Dear colleague,

The longitudinal vibrations of a proton lattice can decide whether the static dielectric function $\epsilon(q,0)$ of the metal is negative, and so whether the pairing attraction $\lambda$ exceeds the Coulomb repulsion $\mu$. I work this out below for a model metal of hydrogen. The readings are made up for the exercise and rounded as data are.

The density parameter is $r_s=$ 1.30, taken as exact, with $n=3/(4\pi r_s^3a_0^3)$ protons and as many electrons per volume. The Fermi wave number is $k_F=(3\pi^2n)^{1/3}$. Longitudinal phonon energies $E=\hbar\omega$ are given at five wave numbers $q$, also taken as exact. The last two columns are computed from the readings and are explained further on.

\begin{center}
\begin{tabular}{cccc}
$q/k_F$ & $E$ (meV) & $y$ & $\sigma_y$ \\ \hline
0.4 & 231 & 10.3 & 0.18 \\
0.5 & 275 & 7.28 & 0.11 \\
0.6 & 319 & 5.41 & 0.068 \\
0.8 & 384 & 3.73 & 0.039 \\
1.0 & 435 & 2.91 & 0.027
\end{tabular}
\end{center}

Each energy carries an independent standard error $\sigma_E=$ 2 meV, rounding included. A separate reading gives the transition temperature, $T_c=$ 12.0 $\pm$ 0.5 K. The unknowns are the band mass $m^*$ of the electrons and a number $g$ that measures the local field on a proton. From them follow $\mu$ and $\lambda$.

\textbf{The model.} I use SI units, with $e>0$ the proton charge, $m$ the free-electron mass and $M$ the proton mass. The metal is isotropic, umklapp processes are left out, and the electrons follow the protons adiabatically. They form a parabolic band and screen as
\begin{equation}
\epsilon_e(q)=1+\frac{k^2}{q^2},\qquad k^2=\frac{2Ne^2}{\epsilon_0},\qquad N=\frac{m^*k_F}{2\pi^2\hbar^2},
\label{tf}
\end{equation}
where $N$ is the density of states per spin and volume. With the Bohr radius $a_0=4\pi\epsilon_0\hbar^2/(me^2)$, the dimensionless screening parameter is
\begin{equation}
x\equiv\frac{k^2}{4k_F^2}=\frac{m^*}{m}\,\frac{1}{\pi a_0k_F}.
\label{x}
\end{equation}

Let the protons be displaced by $u\,e^{iqr}$ along the wave vector. Their charge density is $\rho_i=-iqneu$. If a test charge density $\rho_{\rm ext}$ is present as well, the macroscopic field, screened by the electrons, is
\begin{equation}
\mathcal E=-\frac{i(\rho_{\rm ext}+\rho_i)}{\epsilon_0q\,\epsilon_e}.
\label{field}
\end{equation}
With $\Omega^2=ne^2/(\epsilon_0M)$, the protons' own part of the force $e\mathcal E$ is $-M\Omega^2u/\epsilon_e$. A proton sits at a lattice site, where the field differs from the macroscopic average. The model writes the extra force as $+gM\Omega^2u/\epsilon_e$, with one value of $g$ for all $q$ up to $2k_F$. Without a test charge the equation of motion gives
\begin{equation}
\omega^2=\frac{\Omega^2}{\epsilon_e(q)}\,(1-g).
\label{omega}
\end{equation}
Longitudinal stability, $\omega^2>0$, requires $g<1$.

Now switch on a static test charge. The total force on each proton vanishes, so
\begin{equation}
\frac{M\Omega^2(1-g)}{\epsilon_e}\,u=-\frac{ie\rho_{\rm ext}}{\epsilon_0q\,\epsilon_e}
\quad\Longrightarrow\quad
\rho_i=-\frac{\rho_{\rm ext}}{1-g}.
\label{static}
\end{equation}
The potential of the test charge is thereby changed by the factor
\begin{equation}
\frac{1}{\epsilon(q,0)}=\frac{1}{\epsilon_e}\left(1+\frac{\rho_i}{\rho_{\rm ext}}\right)=\frac{1-A}{\epsilon_e(q)},\qquad A\equiv\frac{1}{1-g}.
\label{eps}
\end{equation}
For $g<0$ the dielectric function is positive. For $0<g<1$ it is negative while the vibrations remain stable. The protons then overscreen the test charge.

\textbf{What this means for pairing.} Let angle brackets denote the average over scattering between two points of the Fermi sphere, and let $V=e^2/(\epsilon_0q^2)$. The net static interaction defines $\lambda$ through
\begin{equation}
\mu-\lambda=N\left\langle\frac{V(q)}{\epsilon(q,0)}\right\rangle,\qquad
\mu=N\left\langle\frac{V(q)}{\epsilon_e(q)}\right\rangle .
\label{def}
\end{equation}
If $\epsilon(q,0)>0$ for all $q$ in the average, the first bracket is positive and $\lambda<\mu$. The equality $\lambda=\mu$ is the limit $1/\epsilon\to0$. This is the Cohen--Anderson bound, and its premise is the sign of $\epsilon$. In our model, equation \eqref{eps} turns the definition into
\begin{equation}
\lambda=A\mu .
\label{ratio}
\end{equation}
For the average, put $q=2k_Ft$. A uniform distribution of the scattering angle's cosine gives the weight $2t\,dt$ on $0<t<1$, hence
\begin{equation}
\mu=\int_0^1\frac{x\,t\,dt}{t^2+x}=\frac{x}{2}\ln\left(1+\frac1x\right).
\label{mu}
\end{equation}

\textbf{Inverting the phonon readings.} Define $y=(\hbar\Omega/E)^2$ and $s=(2k_F/q)^2$. The density gives $\hbar\Omega=$ 742 meV. Equation \eqref{omega} becomes a straight line,
\begin{equation}
y=A+Bs,\qquad B=Ax .
\label{line}
\end{equation}
Its intercept is $\lambda/\mu$. An intercept above one means a negative dielectric function.

An error $\delta E$ shifts $y$ by $-2y\,\delta E/E$, so $\sigma_y=2y\sigma_E/E$ to first order. These are the errors in the table. I hold the weights $1/\sigma_{y,i}^2$ fixed at the readings and write $S_j=\sum_i s_i^j/\sigma_{y,i}^2$, $T_j=\sum_i s_i^jy_i/\sigma_{y,i}^2$ and $\Delta=S_0S_2-S_1^2$. Minimising the weighted sum of squared residuals gives
\begin{equation}
A=\frac{S_2T_0-S_1T_1}{\Delta},\qquad B=\frac{S_0T_1-S_1T_0}{\Delta}.
\label{fit}
\end{equation}
Both are linear in the $y_i$. The coefficient of $y_i$ in $A$ is $(S_2-S_1s_i)/(\sigma_{y,i}^2\Delta)$, and in $B$ it is $(S_0s_i-S_1)/(\sigma_{y,i}^2\Delta)$. Summing their squares and products with the variances $\sigma_{y,i}^2$ yields
\begin{equation}
\sigma_A^2=\frac{S_2}{\Delta},\qquad \sigma_B^2=\frac{S_0}{\Delta},\qquad {\rm cov}(A,B)=-\frac{S_1}{\Delta}.
\label{cov}
\end{equation}

The readings give $A=$ 1.49 $\pm$ 0.039 and $B=$ 0.357 $\pm$ 0.0056. The weighted sum of squared residuals is 1.5 for three degrees of freedom. The intercept lies more than five standard errors above one, so within the model $\epsilon(q,0)$ is negative. The local-field number follows from $g=1-1/A$ and $\sigma_g=\sigma_A/A^2$, which give $g=$ 0.328 $\pm$ 0.018.

For the screening parameter $x=B/A$ the errors of slope and intercept combine. From $\delta x=(\delta B-x\,\delta A)/A$,
\begin{equation}
\sigma_x^2=\frac{\sigma_B^2+x^2\sigma_A^2-2x\,{\rm cov}(A,B)}{A^2}.
\label{sx}
\end{equation}
The covariance is negative, so it enlarges this error. The result is $x=$ 0.240 $\pm$ 0.0098, and by \eqref{x} the band mass is $m^*/m=$ 1.11 $\pm$ 0.045.

For the repulsion, differentiate \eqref{mu}:
\begin{equation}
\mu'(x)=\frac12\left[\ln\left(1+\frac1x\right)-\frac1{1+x}\right],\qquad \sigma_\mu=\mu'\sigma_x .
\label{dmu}
\end{equation}
This gives $\mu=$ 0.197 $\pm$ 0.0041. For the attraction, insert $x=B/A$ into $A\mu$ first:
\begin{equation}
\lambda=\frac B2\ln\left(1+\frac AB\right),\qquad
\delta\lambda=\frac{x}{2(1+x)}\,\delta A+\mu'(x)\,\delta B .
\label{lam}
\end{equation}
Both coefficients are positive, so here the negative covariance reduces the error:
\begin{equation}
\sigma_\lambda^2=\left[\frac{x}{2(1+x)}\right]^2\sigma_A^2+\mu'^2\sigma_B^2+\frac{x\mu'}{1+x}\,{\rm cov}(A,B).
\label{slam}
\end{equation}
One finds $\lambda=$ 0.293 $\pm$ 0.0022. Its relative error is less than half that of $A$. Treating $A$ and $\mu$ as independent would miss this cancellation.

\textbf{The ceiling on the transition temperature.} Take as a premise the formula
\begin{equation}
k_BT_c=w\,e^{-1/(\lambda-\mu^*)},\qquad \mu^*=\frac{\mu}{1+\mu L},\qquad L=\ln\frac{E_F}{w},
\label{tc}
\end{equation}
for $\lambda>\mu^*$, where $w\le E_F$ is the energy range of the attraction and $E_F=\hbar^2k_F^2/(2m^*)$. Keep $\mu$ and $A=\lambda/\mu$ fixed and vary $w$. The exponent to be minimised is
\begin{equation}
f(L)=\ln\frac{E_F}{k_BT_c}=L+\frac{1+\mu L}{D},\qquad D=\mu(A-1)+A\mu^2L,
\label{f}
\end{equation}
and its derivative is $f'(L)=1-\mu^2/D^2$. Since $D$ grows with $L$, the derivative changes from negative to positive at $D=\mu$. For $0<A\le2$ this point has $L\ge0$, and
\begin{equation}
L=\frac{2-A}{A\mu},\qquad k_BT_{\max}=E_F\exp\left(-\frac{4-A}{A\mu}\right).
\label{tmax}
\end{equation}
At given $\mu$ and $w$, $T_c$ rises with $\lambda$. Under the condition $\epsilon(q,0)>0$ the ceiling is therefore approached at $A=1$:
\begin{equation}
w=E_Fe^{-1/\mu},\qquad k_BT_{\rm CA}=E_Fe^{-3/\mu}.
\label{ca}
\end{equation}

The inferred Fermi energy is $E_F=$ 26.7 eV, and with the inferred $\mu$ the ceiling is $T_{\rm CA}=$ 0.075 K. Since $E_F\propto1/x$, its error is
\begin{equation}
\sigma_{\ln T_{\rm CA}}=\left|\frac{3\mu'}{\mu^2}-\frac1x\right|\sigma_x ,
\label{slnt}
\end{equation}
which is 0.28. A relative error of 2.1\,\% in $\mu$ has thus become one of about 28\,\% in the ceiling. The measured $T_c$ is more than a hundred times the ceiling. With the inferred $A$, equation \eqref{tmax} gives a maximum over $w$ of 59 K, and the reading lies below it.

\textbf{A second route to the sign.} The transition temperature bounds $A$ without use of the fitted intercept as an estimate of $\lambda/\mu$. Since $T_c$ cannot exceed $T_{\max}$, solving \eqref{tmax} for $A$ gives
\begin{equation}
\frac{\lambda}{\mu}\ \ge\ A_{\min}=\frac{4}{1+\mu\ell},\qquad \ell=\ln\frac{E_F}{k_BT_c}.
\label{amin}
\end{equation}
This holds when $\mu\ell\ge1$, as it is here. Then $A_{\min}\le2$, and any $A$ above 2 satisfies the inequality too. The errors of $x$ and $T_c$ are independent, so
\begin{equation}
\sigma_{A_{\min}}=\frac{A_{\min}^2}{4}\left[\left(\mu'\ell-\frac{\mu}{x}\right)^2\sigma_x^2+\mu^2\frac{\sigma_{T_c}^2}{T_c^2}\right]^{1/2}.
\label{samin}
\end{equation}
The readings give $A_{\min}=$ 1.33 $\pm$ 0.015. This too is more than five standard errors above one, and the fitted intercept lies above it. The two routes share $x$, so they are not independent, but they agree on the sign: in this model metal the local field makes $\epsilon(q,0)$ negative, and $\lambda$ exceeds $\mu$ without loss of longitudinal stability.

The maximum transition temperature climbs steeply with $\lambda/\mu$ and reaches the measured $T_c$ only at $A_{\min}$, to the right of the line $\lambda=\mu$ and to the left of the fitted intercept. The curve is $T_{\max}$ from \eqref{tmax}, with $\mu=$ 0.197 and $E_F=$ 26.7 eV held fixed at their inferred values.

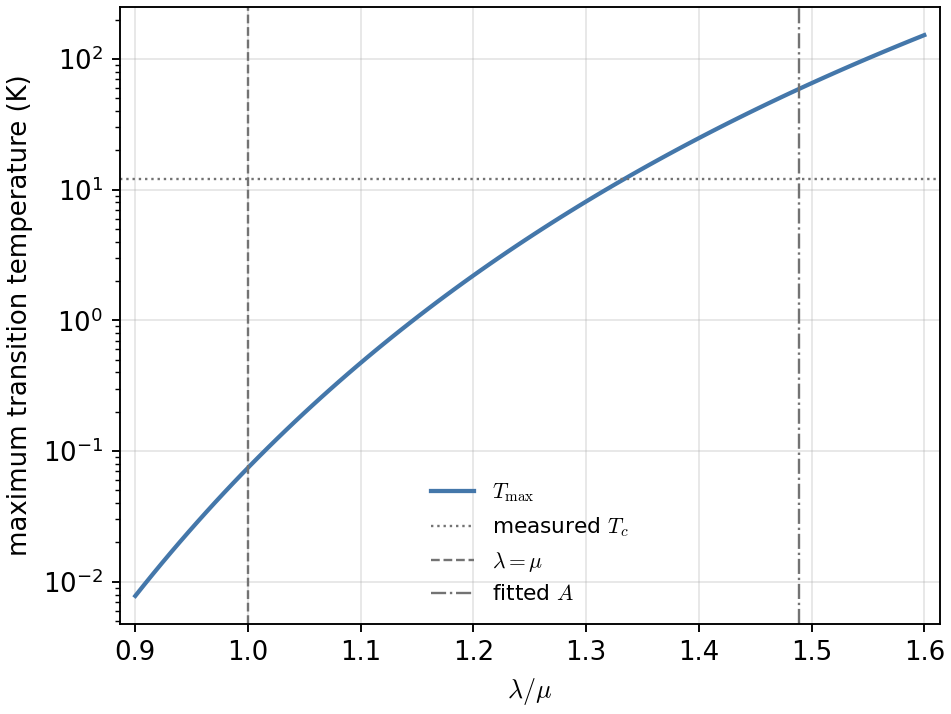

Yours sincerely